\section*{Why does a narrow slot in a mask absorber cut off one polarisation and not the other?}

A mask has a long straight slot, $150$~nm wide, through an aluminium absorber $100$~nm deep. The slot is empty, and light with a vacuum wavelength of $365$~nm arrives at normal incidence. I treat the metal as a perfect conductor.

My guess was that an electric field along the slot gets through, because it has unlimited room in that direction, and that a field across the slot is blocked by the two nearby walls. A mode calculation tells me the opposite. Where does the guess go wrong? At what width does the cutoff set in, how strongly is the blocked polarisation damped over the depth, and would filling the slot change the answer?

\section*{Answer}

What matters is how the field meets the walls, not how much room it has to point in. A perfect conductor forces the electric field parallel to its surface to vanish. A field along the slot is parallel to both walls, so it has to rise from zero and return to zero within the width. A field across the slot meets the walls at right angles and can be uniform over the width.

For a slot of width $w$ and depth $d$, filled with refractive index $n$, and light of vacuum wavelength $\lambda$ with $k_0=2\pi/\lambda$, this leads to two statements:
\begin{itemize}
\item With $\mathbf E$ along the slot, no mode propagates if $w<\lambda/(2n)$. The forward part of the lowest mode then falls in amplitude by the factor $\exp\!\big(-d\sqrt{(\pi/w)^2-(nk_0)^2}\big)$ over the depth.
\item With $\mathbf H$ along the slot, one mode propagates at every width.
\end{itemize}
Here is the derivation.

\subsection*{1. Premises and conventions}

Let $x$ run across the slot, $y$ along it and $z$ into the depth. The slot occupies $0<x<w$ and $0<z<d$. I use these premises:
\begin{itemize}
\item The mask and everything around it are uniform along $y$, and the incident wave vector has no $y$ component. The fields then do not depend on $y$.
\item All media outside the metal are isotropic and nonmagnetic. The filling is homogeneous and lossless, with real $n>0$.
\item The absorber is a perfect conductor, so the tangential electric field vanishes on its surface.
\end{itemize}
Fields are complex amplitudes with the time factor $e^{-i\omega t}$, where $\omega=ck_0$. A wave $e^{i\beta z}$ with $\beta>0$ therefore travels towards larger $z$. A mode is called propagating if it depends on depth as $e^{\pm i\beta z}$ with real $\beta>0$.

\subsection*{2. Maxwell's equations split into two sets}

Inside the filling,
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E .
\end{equation}
Setting every $y$ derivative to zero and writing out the components gives one set that contains $E_y$, $H_x$ and $H_z$,
\begin{equation}
\begin{aligned}
-\partial_zE_y&=i\omega\mu_0H_x,\qquad \partial_xE_y=i\omega\mu_0H_z,\\
\partial_zH_x-\partial_xH_z&=-i\omega\varepsilon_0n^2E_y,
\end{aligned}
\label{eq:setE}
\end{equation}
and another that contains $H_y$, $E_x$ and $E_z$,
\begin{equation}
\begin{aligned}
\partial_zH_y&=i\omega\varepsilon_0n^2E_x,\qquad \partial_xH_y=-i\omega\varepsilon_0n^2E_z,\\
\partial_zE_x-\partial_xE_z&=i\omega\mu_0H_y .
\end{aligned}
\label{eq:setH}
\end{equation}

The metal surfaces do not mix the sets. On the side walls the tangential components are $E_y$ and $E_z$, and on the top and bottom faces they are $E_y$ and $E_x$. Each condition sets one component to zero, and each component belongs to one set. The two polarisations can therefore be solved separately, each with the other set equal to zero. An incident wave with $\mathbf E$ along the slot belongs to \eqref{eq:setE}, and one with $\mathbf H$ along the slot belongs to \eqref{eq:setH}.

\subsection*{3. Electric field along the slot}

Take $H_x$ and $H_z$ from the first line of \eqref{eq:setE} and insert them in the second line:
\begin{equation}
-\frac{1}{i\omega\mu_0}\left(\partial_z^2+\partial_x^2\right)E_y=-i\omega\varepsilon_0n^2E_y .
\end{equation}
Multiplying by $-i\omega\mu_0$ and using $\mu_0\varepsilon_0=1/c^2$ gives
\begin{equation}
\left(\partial_x^2+\partial_z^2+n^2k_0^2\right)E_y=0,\qquad
E_y=0\ \text{ at } x=0 \text{ and } x=w .
\label{eq:helmE}
\end{equation}

At each depth inside the slot, $E_y$ can be expanded in the complete set of sines that vanish on both walls:
\begin{equation}
E_y(x,z)=\sum_{m=1}^{\infty}a_m(z)\sin\frac{m\pi x}{w},\qquad
a_m(z)=\frac2w\int_0^wE_y\sin\frac{m\pi x}{w}\,dx .
\end{equation}
To find how $a_m$ varies with depth, differentiate its integral twice and replace $\partial_z^2E_y$ by means of \eqref{eq:helmE}:
\begin{equation}
a_m''=-\frac2w\int_0^w\left(\partial_x^2E_y+n^2k_0^2E_y\right)\sin\frac{m\pi x}{w}\,dx .
\end{equation}
Now integrate the first term by parts twice. The boundary terms contain either the sine or $E_y$ itself, and both vanish at the walls. What remains is
\begin{equation}
\int_0^w(\partial_x^2E_y)\sin\frac{m\pi x}{w}\,dx
=-\left(\frac{m\pi}{w}\right)^2\int_0^wE_y\sin\frac{m\pi x}{w}\,dx ,
\end{equation}
and hence
\begin{equation}
a_m''=\kappa_m^2a_m,\qquad
\kappa_m^2=\left(\frac{m\pi}{w}\right)^2-(nk_0)^2 .
\label{eq:kappa}
\end{equation}

The sign of $\kappa_m^2$ decides what the mode does. If it is negative, the solutions are $e^{\pm i\beta z}$ with $\beta=\sqrt{-\kappa_m^2}$, and the mode propagates. If it is positive, the solutions are $e^{\pm\kappa_mz}$ with $\kappa_m>0$, and the mode is evanescent. If it is zero, $a_m$ is a linear function of $z$.

The smallest value belongs to $m=1$, because $m=0$ gives a sine that is zero everywhere. This lowest mode is evanescent if
\begin{equation}
\frac{\pi}{w}>nk_0=\frac{2\pi n}{\lambda}
\quad\Longleftrightarrow\quad
w<\frac{\lambda}{2n} .
\label{eq:cutoff}
\end{equation}
Since $\kappa_m^2>\kappa_1^2$ for $m>1$, all higher modes are then evanescent too, and they decay faster. No field with $\mathbf E$ along the slot propagates below this width. The decaying solution of the lowest mode changes between $z=0$ and $z=d$ by
\begin{equation}
T=e^{-\kappa_1d}=\exp\!\left(-d\sqrt{\left(\frac{\pi}{w}\right)^2-(nk_0)^2}\right) .
\label{eq:T}
\end{equation}

\subsection*{4. The same cutoff from plane waves}

Above the cutoff width, the lowest mode can be written as two plane waves:
\begin{equation}
\sin\frac{\pi x}{w}\,e^{i\beta z}
=\frac1{2i}\left[e^{i(\pi x/w+\beta z)}-e^{i(-\pi x/w+\beta z)}\right].
\end{equation}
Each has a wave vector of length $\sqrt{(\pi/w)^2+\beta^2}=nk_0$ and makes an angle $\theta$ with the $z$ axis, where
\begin{equation}
\sin\theta=\frac{\pi/w}{nk_0}=\frac{\lambda}{2nw} .
\end{equation}
As the slot narrows, the waves tilt towards the walls. At $w=\lambda/(2n)$ they run straight across the slot and make no progress in depth. For a smaller width no real angle satisfies the condition, in agreement with \eqref{eq:cutoff}.

\subsection*{5. What the exponential means in a slot of finite depth}

In a slot with an exit, both evanescent solutions can be present. For the lowest mode below cutoff, write $\kappa=\kappa_1$ and
\begin{equation}
E_y=\left(Ae^{-\kappa z}+Be^{\kappa z}\right)\sin\frac{\pi x}{w} .
\end{equation}
The first term is the forward part, to which \eqref{eq:T} applies. The second is the part returned by the exit. Let $r$ be the ratio of the second term to the first at $z=d$, so that $B=rAe^{-2\kappa d}$. The total field of this mode then changes between entrance and exit by
\begin{equation}
\frac{a_1(d)}{a_1(0)}=e^{-\kappa d}\,\frac{1+r}{1+re^{-2\kappa d}} .
\end{equation}
This equals $T$ when $r=0$. For other $r$ the exponential is the factor for the forward part, and the fraction accounts for the exit.

The power shows why the returned part matters. The time-averaged flux along $z$ in this polarisation is $-\tfrac12\mathrm{Re}(E_yH_x^*)$, and \eqref{eq:setE} gives $H_x=(i/\omega\mu_0)\,\partial_zE_y$. The flux is therefore $\mathrm{Im}(E_y^*\partial_zE_y)/(2\omega\mu_0)$. In the product $E_y^*\partial_zE_y$ the terms with $|A|^2$ and $|B|^2$ are real and drop out. The cross terms contribute $2\kappa\,\mathrm{Im}(A^*B)\sin^2(\pi x/w)$ to the imaginary part. The integral of the squared sine over the width is $w/2$, so the power per unit length of slot is
\begin{equation}
P=\frac{\kappa w}{2\omega\mu_0}\,\mathrm{Im}(A^*B)
=\frac{\kappa w}{2\omega\mu_0}\,|A|^2e^{-2\kappa d}\,\mathrm{Im}\,r .
\label{eq:power}
\end{equation}
A single decaying exponential carries no average power. A slot of finite depth can still pass power below cutoff, through the overlap of the two exponentials. For given $A$ and $r$, that power contains the factor $T^2$.

\subsection*{6. Magnetic field along the slot}

For the other polarisation, take $E_x$ and $E_z$ from the first line of \eqref{eq:setH} and insert them in the second:
\begin{equation}
\frac{1}{i\omega\varepsilon_0n^2}\left(\partial_z^2+\partial_x^2\right)H_y=i\omega\mu_0H_y .
\end{equation}
This is the same wave equation as before, but the wall condition differs. The component that must vanish there is $E_z$, which is proportional to $\partial_xH_y$. Thus
\begin{equation}
\left(\partial_x^2+\partial_z^2+n^2k_0^2\right)H_y=0,\qquad
\partial_xH_y=0\ \text{ at } x=0 \text{ and } x=w .
\end{equation}
The slope of $H_y$ has to vanish at the walls, while its value is free. The matching complete set consists of cosines, and it includes the constant:
\begin{equation}
H_y(x,z)=\sum_{m=0}^{\infty}b_m(z)\cos\frac{m\pi x}{w} .
\end{equation}
Project onto each cosine and integrate by parts twice. The boundary terms now contain either $\partial_xH_y$ or the slope of the cosine, and both vanish at the walls. The result is
\begin{equation}
b_m''=\left[\left(\frac{m\pi}{w}\right)^2-(nk_0)^2\right]b_m,\qquad m=0,1,2,\dots
\end{equation}
For $m=0$ the width drops out and $b_0''=-(nk_0)^2b_0$. The forward solution, with amplitude $C$, is
\begin{equation}
H_y=Ce^{ink_0z},\qquad E_x=\frac{C}{n\varepsilon_0c}\,e^{ink_0z},\qquad E_z=0 .
\end{equation}
It carries the power $w|C|^2/(2n\varepsilon_0c)$ per unit length of slot. It satisfies every condition for any $w>0$, so this polarisation has no cutoff. Over the depth its forward part acquires the factor $e^{ink_0d}$, which has modulus 1.

The modes with $m\ge1$ have the same $\kappa_m$ as in \eqref{eq:kappa}. For $w<\lambda/(2n)$ they are all evanescent, and the uniform mode is the one propagating mode left in the slot. That is the polarisation selection: the walls permit a constant profile for $H_y$ and forbid it for $E_y$.

\subsection*{7. Effect of width and filling}

Differentiating $\kappa^2=(\pi/w)^2-(nk_0)^2$ below cutoff gives
\begin{equation}
\frac{\partial\kappa}{\partial w}=-\frac{\pi^2}{\kappa w^3},\qquad
\frac{\partial\kappa}{\partial n}=-\frac{nk_0^2}{\kappa} .
\end{equation}
Both derivatives are negative, so a wider slot or a higher filling index weakens the damping. With $T=e^{-\kappa d}$, the relative change of the forward factor with width is
\begin{equation}
\frac1T\frac{\partial T}{\partial w}=\frac{\pi^2d}{\kappa w^3} .
\label{eq:sens}
\end{equation}
At fixed width, the lowest mode with $\mathbf E$ along the slot starts to propagate once $n$ exceeds $\lambda/(2w)$.

\subsection*{8. Your slot in numbers}

The perfect conductor stands in for the aluminium here, so these are results of the model and not measured properties of the metal. The inputs are $w=150$~nm, $d=100$~nm, $\lambda=365$~nm and $n=1$ for the empty slot.

The cutoff width is
\begin{equation}
\frac{\lambda}{2n}=182.5\ \text{nm}.
\end{equation}
Your slot is narrower, so no mode with $\mathbf E$ along it propagates. The decay constant follows from
\begin{equation}
\frac{\pi}{w}=0.02094\ \text{nm}^{-1},\qquad
nk_0=0.01721\ \text{nm}^{-1},\qquad
\kappa=0.01193\ \text{nm}^{-1},
\end{equation}
which corresponds to a decay length $1/\kappa$ of $83.8$~nm. Over the depth of the absorber,
\begin{equation}
T=e^{-\kappa d}=0.303,\qquad T^2=0.0920 .
\end{equation}
The forward part of the lowest mode thus keeps a fraction $0.303$ of its amplitude. With $\mathbf H$ along the slot, the forward part of the uniform mode keeps its full amplitude.

By \eqref{eq:sens}, the factor $T$ grows with width at a relative rate of $2.45$ percent per nanometre. A filling with an index above $\lambda/(2w)=1.22$ would lift the cutoff at this width, and light with $\mathbf E$ along the slot would then have a propagating mode as well.

The cutoff condition \eqref{eq:cutoff} appears as a kink when the modulus of the lowest mode's forward factor is plotted against slot width, here for a depth of 100 nm and a vacuum wavelength of 365 nm. With $\mathbf E$ along the slot, the factor rises to 1 at a width of 182.5 nm if the slot is empty, and already at 121.7 nm if it is filled with an index of 1.5. With $\mathbf H$ along the slot, it is 1 at every width.

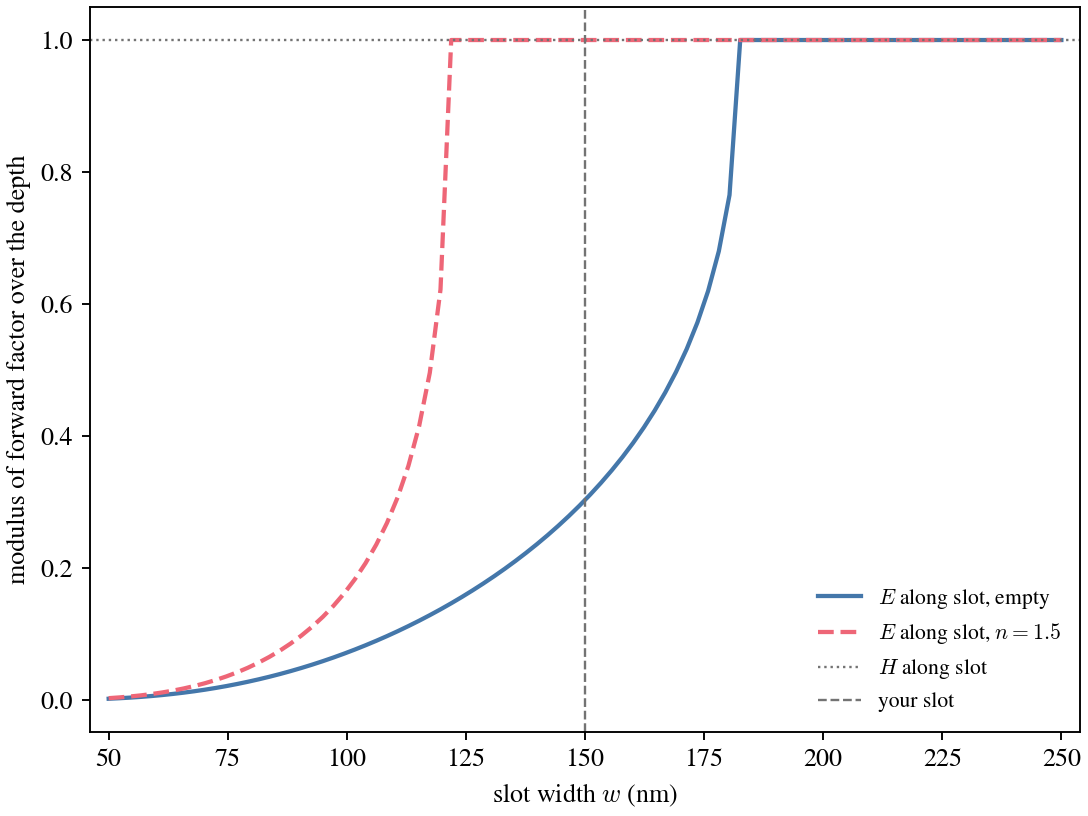

